# Power-up ramp immunity of an RC-triggered clamp

An RC-triggered supply clamp must conduct when the rail rises suddenly and stay off when the supply is switched on normally. The derivation below finds the largest voltage across the timing resistor during a linear power-up, and from it the ramp times and time constants for which the clamp stays off.

## Circuit and premises

The timing resistor $R$ connects the supply rail to a node X, and the capacitor $C$ connects X to ground. Node X drives an inverter. The inverter output drives the gate of a large n-channel clamp transistor connected between rail and ground.

All voltages are measured from ground. The instantaneous rail voltage is $v_S(t)$, its final value is $V_{DD}$, and the voltage at X is $v_X(t)$. The voltage across the resistor is
$$v_R(t)=v_S(t)-v_X(t),$$
and the time constant is $\tau=RC$.

The premises are:

1. $R$ and $C$ are constant, and the inverter input draws no current.
2. At $t=0$ the rail, node X and the clamp gate are all at zero voltage.
3. The inverter's p-channel pull-up has its source and body on the rail. It conducts when its source-gate voltage exceeds the threshold magnitude $|V_{tp}|$, and carries no current otherwise.
4. The clamp gate can be charged positively through this pull-up only. Leakage and capacitive coupling from the rail to the clamp gate are left out of the model.
5. The clamp transistor has a positive threshold voltage and carries no current below it.
6. $0<|V_{tp}|<V_{DD}$.

## Step 1: what keeps the clamp off

The source of the pull-up is at $v_S$ and its gate is at $v_X$. Its source-gate voltage is therefore $v_S-v_X=v_R$, the voltage across the timing resistor.

If $v_R\le|V_{tp}|$ at all times, the pull-up never conducts (premise 3). The clamp gate then receives no positive charge (premise 4) and never rises above its initial zero voltage (premise 2). The clamp stays off (premise 5). Hence
$$\max_t v_R(t)\le|V_{tp}| \quad\Longrightarrow\quad \text{the clamp stays off.}$$

This condition is sufficient. If it is violated, the pull-up conducts for a while, and the clamp gate voltage then also depends on the inverter's pull-down transistor, which the premises do not specify.

## Step 2: the resistor voltage for any supply waveform

The current through $R$ equals the current into $C$:
$$\frac{v_R}{R}=C\frac{dv_X}{dt}.$$
Inserting $v_X=v_S-v_R$ and dividing by $C$ gives
$$\frac{dv_R}{dt}+\frac{v_R}{\tau}=\frac{dv_S}{dt}.$$
Multiplication by $e^{t/\tau}$ turns the left side into a total derivative:
$$\frac{d}{dt}\left(e^{t/\tau}v_R\right)=e^{t/\tau}\frac{dv_S}{dt}.$$
Since $v_R(0)=0$, integration from 0 to $t$ yields, for a continuous and piecewise differentiable $v_S$,
$$v_R(t)=\int_0^t \frac{dv_S}{du}\,e^{-(t-u)/\tau}\,du .$$
The resistor voltage is thus set by the supply slope, weighted over the recent past with memory time $\tau$.

## Step 3: the linear ramp

Let the supply rise linearly to $V_{DD}$ in the time $t_r$ and then remain constant. The slope is $V_{DD}/t_r$ for $0<t<t_r$ and zero afterwards.

**During the ramp**, the integral gives
$$v_R(t)=\frac{V_{DD}}{t_r}\int_0^t e^{-(t-u)/\tau}du
=V_{DD}\frac{\tau}{t_r}\left(1-e^{-t/\tau}\right).$$
Its derivative, $(V_{DD}/t_r)e^{-t/\tau}$, is positive, so $v_R$ rises until $t=t_r$.

**After the ramp**, the slope contributes only from $u=0$ to $u=t_r$:
$$v_R(t)=V_{DD}\frac{\tau}{t_r}\left(1-e^{-t_r/\tau}\right)e^{-(t-t_r)/\tau}.$$
This decreases with time. The two expressions agree at $t=t_r$, so the maximum lies there:
$$\boxed{V_{pk}=V_{DD}\frac{\tau}{t_r}\left(1-e^{-t_r/\tau}\right)}$$

With Step 1, the clamp stays off if $V_{pk}\le|V_{tp}|$.

## Step 4: the shortest safe ramp

Define $x=t_r/\tau$, $\rho=|V_{tp}|/V_{DD}$ and
$$g(x)=\frac{1-e^{-x}}{x}.$$
Then $V_{pk}=V_{DD}\,g(x)$, and the immunity condition is $g(x)\le\rho$. The derivative is
$$g'(x)=\frac{(1+x)e^{-x}-1}{x^2}.$$
For $x>0$ we have $e^x>1+x$, so $g'(x)<0$. The function falls steadily from 1 as $x\to0$ to 0 as $x\to\infty$. Because $0<\rho<1$, there is one positive solution $x_*$ of $g(x_*)=\rho$, and the condition becomes
$$t_r\ge x_*\tau .$$

To find $x_*$, write $1-e^{-x_*}=\rho x_*$ and substitute $x_*=1/\rho+w$. The constant 1 cancels, leaving
$$\rho w=-e^{-1/\rho}e^{-w}
\quad\Longrightarrow\quad
we^w=-\frac{1}{\rho}e^{-1/\rho}.$$
One solution is $w=-1/\rho$, which corresponds to $x=0$ and is discarded. Since $-1/\rho<-1$, the other real solution lies between $-1$ and 0, on the principal branch $W_0$ of the Lambert function:
$$x_*=\frac{1}{\rho}+W_0\!\left(-\frac{1}{\rho}e^{-1/\rho}\right).$$

The second term is negative, so $x_*<1/\rho$. A simpler sufficient condition therefore is
$$t_r\ge\tau\frac{V_{DD}}{|V_{tp}|}.$$

## Step 5: a ramp that is not straight

Suppose the supply slope never exceeds $s_{max}>0$, although it may vary. The exponential weight in Step 2 is positive, so
$$v_R(t)\le s_{max}\int_0^t e^{-(t-u)/\tau}du
=s_{max}\tau\left(1-e^{-t/\tau}\right)<s_{max}\tau.$$
The clamp therefore stays off if
$$s_{max}\le\frac{|V_{tp}|}{\tau}.$$
This form suits a regulator whose output rises in sections of different slope: the steepest section is the one to check.

## Step 6: the lower limit on the time constant

A small $\tau$ improves ramp immunity but shortens the response to a sudden rise. Letting $t_r\to0$ in the result for times after the ramp, and using $g(x)\to1$, gives
$$v_R(t)=V_{DD}e^{-t/\tau}.$$
The pull-up conducts until this voltage has fallen to $|V_{tp}|$, which takes
$$t_{on}=\tau\ln\frac{V_{DD}}{|V_{tp}|}=\tau\ln\frac1\rho .$$

If the design requires pull-up conduction for at least a time $t_h$ after a sudden rise to $V_{DD}$, and immunity to a linear ramp of duration $t_r$, both conditions together read
$$\frac{t_h}{\ln(1/\rho)}\le\tau\le\frac{t_r}{x_*}.$$
A suitable $\tau$ exists when $t_r/t_h\ge x_*/\ln(1/\rho)$.

## Numerical illustration: 3.3 V I/O supply from a slow regulator

The regulator raises the I/O supply linearly to 3.3 V in 1 ms. The model clamp has an assumed timing resistor of 2 × 10⁵ Ω, an assumed capacitor of 5 pF and an assumed pull-up threshold magnitude of 0.7 V. The assumed requirement on pull-up conduction after a sudden rise to the full supply voltage is 1 µs.

| Quantity | Expression | Value |
|---|---|---|
| Time constant | $\tau=RC$ | 1 µs |
| Peak resistor voltage | $V_{pk}$ | 3.30 mV |
| Threshold divided by peak | $\lvert V_{tp}\rvert/V_{pk}$ | 212 |
| Normalized shortest safe ramp | $x_*$ | 4.67 |
| Shortest safe linear ramp | $x_*\tau$ | 4.67 µs |
| Sufficient slope limit | $\lvert V_{tp}\rvert/\tau$ | 0.700 V/µs |
| Pull-up conduction after a sudden rise | $t_{on}$ | 1.55 µs |
| Smallest allowed time constant | $t_h/\ln(1/\rho)$ | 0.645 µs |
| Largest allowed time constant | $t_r/x_*$ | 214 µs |

The peak resistor voltage of 3.30 mV is below the threshold magnitude of 0.7 V, so the model clamp stays off throughout this power-up. Its time constant also lies between the two limits, so the same circuit meets the assumed conduction requirement after a sudden rise.

The peak resistor voltage falls steadily as the ramp gets longer and crosses the threshold magnitude of 0.7 V at $t_r=x_*\tau$, which is 4.67 µs. The plot shows $V_{pk}$ against the ramp time $t_r$ on logarithmic axes, with $V_{DD}$ fixed at 3.3 V and $\tau$ at 1 µs. The simpler expression $V_{DD}\tau/t_r$ lies far above $V_{pk}$ for ramps much shorter than $\tau$ and merges with it for long ones.

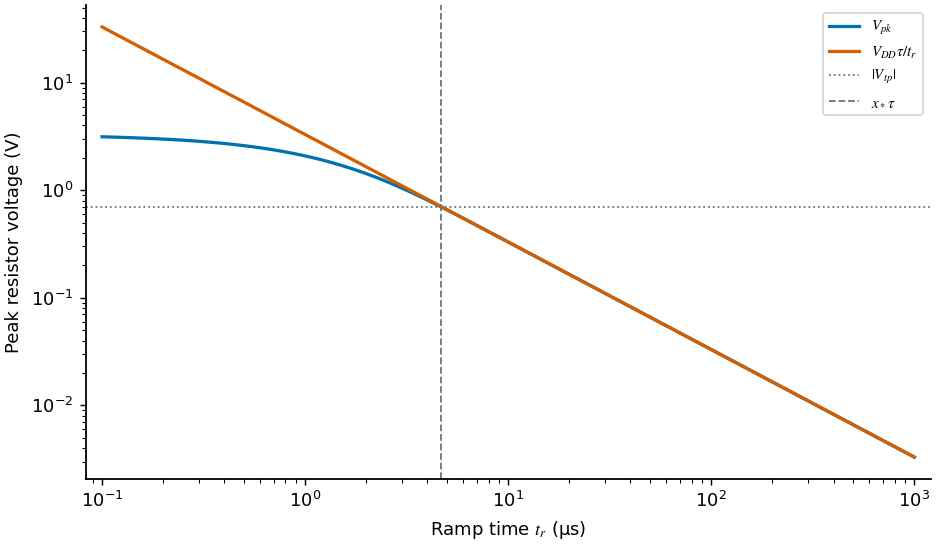

